# Interband cascade laser: Auger-limited threshold and carrier rebalancing

**The statement under comment.** A laser has $N$ identical stages in series. With $e>0$ the elementary charge, $\hbar\omega$ the photon energy and $\delta V$ the voltage per stage beyond $\hbar\omega/e$, the bias and the slope of output power against current are

$$V=N\left(\frac{\hbar\omega}{e}+\delta V\right),\qquad \frac{dP}{dI}=N\,\eta_i\,\frac{\hbar\omega}{e}\,\frac{\alpha_m}{\alpha_{\rm tot}} .$$

Here $P$ is the power from both facets, $\eta_i$ the share of added electrons that emit a laser photon in each stage, $\alpha_m$ the mirror loss and $\alpha_{\rm tot}=\alpha_m+\alpha_i$ the mirror loss plus internal loss. Let $n$ and $p$ be the sheet densities of electrons and holes in the well of one stage. If threshold fixes $np=K$ and Auger recombination takes the whole threshold current, then

$$J_{\rm th}=eK(C_n n+C_p p)\;\ge\;2eK^{3/2}\sqrt{C_nC_p},\qquad \text{with equality at}\quad \frac np=\frac{C_p}{C_n}.$$

The coefficients $C_n$ and $C_p$ belong to sheet densities and have the unit cm⁴/s.

## Comment 1. A model with two cells

*Which microscopic picture gives these formulas?* Divide the plane of an InAs/GaInSb W well into cells, $N_0$ per unit area. Each cell has one electron level in the InAs and one hole level in the GaInSb; spin is left out. The levels are filled independently, with probabilities $f_e=n/N_0$ and $f_h=p/N_0$.

Light is amplified by cells that hold both carriers. An empty cell is taken not to absorb the laser photon; Comment 6 removes this premise. If $g$ is the modal gain of one stage with all levels filled, threshold requires

$$N g f_e f_h=\alpha_{\rm tot}\quad\Rightarrow\quad f_ef_h=\kappa\equiv\frac{\alpha_{\rm tot}}{Ng},\qquad K=\kappa N_0^2 .$$

An Auger event needs a second cell. The pair in cell 1 recombines and hands its energy to a carrier in cell 2, at rate $a$ if cell 2 holds an electron and at rate $b$ if it holds a hole. The two rates add if it holds both. The excited carrier then relaxes within its own level system, so each event removes one electron and one hole.

Averaging over the 16 fillings of the two cells gives the rate per cell, $f_ef_h(af_e+bf_h)$. Multiplication by $N_0$ gives the rate per area:

$$R=C_n n^2p+C_p np^2,\qquad C_n=\frac{a}{N_0^2},\quad C_p=\frac{b}{N_0^2}.$$

With $np=K$ this is $R=K(C_nn+C_pp)$. The same current crosses every stage, and each electron recombines once per stage. Hence $J_{\rm th}=eR$, without a factor $N$.

**Numbers.** The wavelength is 3.6 µm and there are 5 stages. The following parameters are assumed, and results that use them belong to the model:

- $N_0=$ 2 × 10¹² cm⁻²
- $a=$ 2 × 10⁹ s⁻¹ and $b=$ 10⁹ s⁻¹
- $g=$ 25 cm⁻¹ per stage
- $\alpha_m=$ 6 cm⁻¹ and $\alpha_i=$ 4 cm⁻¹

They give $\kappa=$ 0.0800, $K=$ 3.20 × 10²³ cm⁻⁴, $C_n=$ 5.00 × 10⁻¹⁶ cm⁴/s and $C_p=$ 2.50 × 10⁻¹⁶ cm⁴/s.

## Comment 2. The whole curve, not just its minimum

*Where does the factor 2 come from, and what does a wrong ratio cost?* Satisfy the constraint by writing $n=\sqrt K\,e^{t}$ and $p=\sqrt K\,e^{-t}$, so that $n/p=e^{2t}$. Then

$$J_{\rm th}=eK^{3/2}\left(C_ne^{t}+C_pe^{-t}\right)=2eK^{3/2}\sqrt{C_nC_p}\,\cosh(t-t_0),\qquad t_0=\tfrac12\ln\frac{C_p}{C_n}.$$

The hyperbolic cosine has its single minimum, 1, at $t=t_0$. There

$$n=\sqrt{K\,C_p/C_n},\qquad p=\sqrt{K\,C_n/C_p},$$

and the two Auger terms are equal. The factor 2 counts these two equal terms. Rebalancing therefore means equal Auger contributions, $C_nn=C_pp$; it means equal densities when $C_n=C_p$.

In terms of $\rho=C_nn/(C_pp)$, the penalty for any other ratio is

$$\frac{J_{\rm th}}{J_{\min}}=\frac12\left(\sqrt\rho+\frac1{\sqrt\rho}\right).$$

It is unchanged when $\rho$ is replaced by $1/\rho$, so too many electrons cost as much as too many holes by the same factor.

The density ratio $n/p$ is varied in the plot of the threshold current density and its two Auger terms, with $K=$ 3.20 × 10²³ cm⁻⁴, $C_n=$ 5.00 × 10⁻¹⁶ cm⁴/s and $C_p=$ 2.50 × 10⁻¹⁶ cm⁴/s held fixed. The total is least at $n/p=$ 0.500, where the two terms cross. To the left of the crossing the hole term dominates, to the right the electron term.

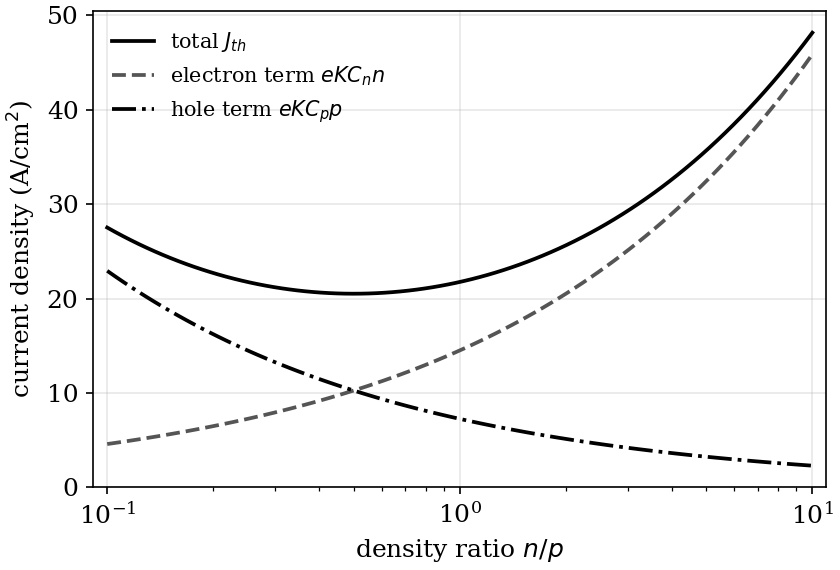

In the model the optimum has $f_e=$ 0.200 and $f_h=$ 0.400, and the threshold current density is $J_{\min}=$ 20.5 A/cm².

**A condition the cells add.** A filling probability cannot exceed 1. Since $f_e=\sqrt{\kappa b/a}$ and $f_h=\sqrt{\kappa a/b}$ at the optimum, the optimum is within reach if $\kappa\le a/b$ and $\kappa\le b/a$. The parameters above meet both conditions. The general statement, which uses densities without an upper bound, has no such condition.

## Comment 3. What turns the knob

*How can $n/p$ be chosen if every stage is neutral?* Neutrality concerns the whole stage, while the Auger rate concerns the well. Let all holes of a stage sit in the well, and let a fixed share $\theta$ of its mobile electrons sit there too, the rest being in the electron injector. With a sheet density $D$ of ionised donors per stage, neutrality gives

$$n=\theta\,(p+D).$$

Without donors $n/p=\theta<1$, so the well holds more holes than electrons although the stage is neutral. Inserting $p=K/n$ gives $n^2-\theta Dn-\theta K=0$. The product of its roots is negative, so there is one positive root:

$$n=\tfrac12\left(\theta D+\sqrt{\theta^2D^2+4\theta K}\right).$$

Threshold and neutrality together thus fix both densities. The donor density that reaches the optimum is

$$D_{\rm opt}=\sqrt K\left(\frac1\theta\sqrt{\frac{C_p}{C_n}}-\sqrt{\frac{C_n}{C_p}}\right),$$

which is positive when $C_p/C_n>\theta$. With an assumed share $\theta=$ 0.1, three designs compare as follows.

| Design | $D$ (cm⁻²) | $n$ (cm⁻²) | $p$ (cm⁻²) | $J_{\rm th}$ (A/cm²) |
|---|---|---|---|---|
| no donors | 0 | 1.79 × 10¹¹ | 1.79 × 10¹² | 27.5 |
| equal Auger terms | 3.20 × 10¹² | 4.00 × 10¹¹ | 8.00 × 10¹¹ | 20.5 |
| equal densities | 5.09 × 10¹² | 5.66 × 10¹¹ | 5.66 × 10¹¹ | 21.8 |

The undoped stage needs 1.34 times the least current. Doping on to equal densities overshoots the optimum here, because $C_n>C_p$ in this model.

## Comment 4. Voltage and slope

*Why does the slope carry $N$ when the threshold current does not?* Above threshold the gain still equals the loss, so $np$ stays at $K$. Neutrality then holds $n$ and $p$ fixed, and with them the Auger rate. In the model each added electron therefore emits one laser photon in each stage: $\eta_i=1$. The general formula allows $\eta_i<1$ for losses that grow with the current, which the model does not contain.

A photon is lost at the rate $v\alpha_{\rm tot}$, where $v$ is its group velocity, and leaves through the mirrors at the rate $v\alpha_m$. The share that gets out is

$$\int_0^\infty v\alpha_m e^{-v\alpha_{\rm tot}\tau}\,d\tau=\frac{\alpha_m}{\alpha_{\rm tot}} .$$

One electron thus delivers $N\alpha_m/\alpha_{\rm tot}$ photons to the outside on average, which gives the stated slope.

The photon energy is 0.344 eV. With an assumed $\delta V=$ 0.1 V, the bias is $V=$ 2.22 V, and the slope is 1.03 W/A.

The ratio of output to electrical power shows what the series connection leaves unchanged. If $V$ keeps its threshold value as the current rises,

$$\frac{P}{IV}=\eta_i\,\frac{\alpha_m}{\alpha_{\rm tot}}\,\frac{\hbar\omega}{\hbar\omega+e\,\delta V}\left(1-\frac{J_{\rm th}}{J}\right).$$

The number of stages cancels between slope and voltage. It remains in $J_{\rm th}$. At twice the threshold current the model gives $P/(IV)=$ 0.232.

## Comment 5. The hidden $N$ in $K$

*Is $K$ a constant of the well?* It is not, because the stages share the work of overcoming the loss. In the model $K=N_0^2\alpha_{\rm tot}/(Ng)$. If $g$, $\alpha_{\rm tot}$, $\delta V$ and the Auger coefficients do not depend on $N$, and each design is rebalanced, then

$$J_{\min}\propto N^{-3/2},\qquad J_{\min}V\propto N^{-1/2}.$$

A single stage with the same parameters would need 229 A/cm² instead of 20.5 A/cm². The electrical power density at threshold would be 102 W/cm² instead of 45.6 W/cm². More stages raise the voltage, but the fall in current outweighs the rise.

## Comment 6. Does threshold really fix the product?

*What if empty cells absorb?* Let an empty cell absorb with relative strength $r$, where $0\le r\le1$. The threshold condition becomes

$$f_ef_h-r(1-f_e)(1-f_h)=\kappa .$$

The subtracted term is not negative, so $f_ef_h\ge\kappa$. For any fillings, the inequality of arithmetic and geometric means gives

$$f_ef_h(af_e+bf_h)\ge2(f_ef_h)^{3/2}\sqrt{ab}\ge2\kappa^{3/2}\sqrt{ab}.$$

The value $2eK^{3/2}\sqrt{C_nC_p}$ thus survives as a lower bound on the Auger current. The rule for the ratio need not survive.

Take $r=1$. The condition then reads $f_e+f_h=1+\kappa$: threshold fixes the *sum*. With $s=1+\kappa$ the rate per cell is

$$f_e(s-f_e)\left[af_e+b(s-f_e)\right],\qquad \kappa\le f_e\le1 .$$

Its logarithm is a sum of logarithms of positive linear functions and hence concave, so the least rate lies at an end of the interval. The ends have the rates $\kappa(a+b\kappa)$ at $f_e=1$ and $\kappa(a\kappa+b)$ at $f_h=1$. The first exceeds the second by $\kappa(1-\kappa)(a-b)$. For $a>b$ the best choice is therefore to fill every hole level, which leaves no empty cell to absorb.

The numbers for $r=1$ show how much rests on the premise:

- With $f_h=1$ and $f_e=\kappa$ the threshold is 29.7 A/cm².
- With the ratio $n/p=C_p/C_n$ it is 120 A/cm².
- The lower bound is 20.5 A/cm².

Even the sign of the doping changes. With the share $\theta$ of Comment 3, the point $f_h=1$ requires $D=$ −4.00 × 10¹¹ cm⁻², a net density of acceptors, whereas $np=K$ called for donors.

## Comment 7. Model and general statement side by side

| General statement | Two-cell model |
|---|---|
| $np=K$ is a premise | follows if empty cells do not absorb |
| $C_n,\,C_p$ are given | $a/N_0^2,\ b/N_0^2$ |
| optimum at $n/p=C_p/C_n$ | the same, if $\kappa\le a/b$ and $\kappa\le b/a$ |
| $J_{\min}=2eK^{3/2}\sqrt{C_nC_p}$ | $2eN_0\kappa^{3/2}\sqrt{ab}$, the same value |
| slope contains $\eta_i$ | $\eta_i=1$, since $n$ and $p$ are clamped |

The minimum itself needs two premises: a fixed product $np$, and a threshold current made up of the two Auger terms.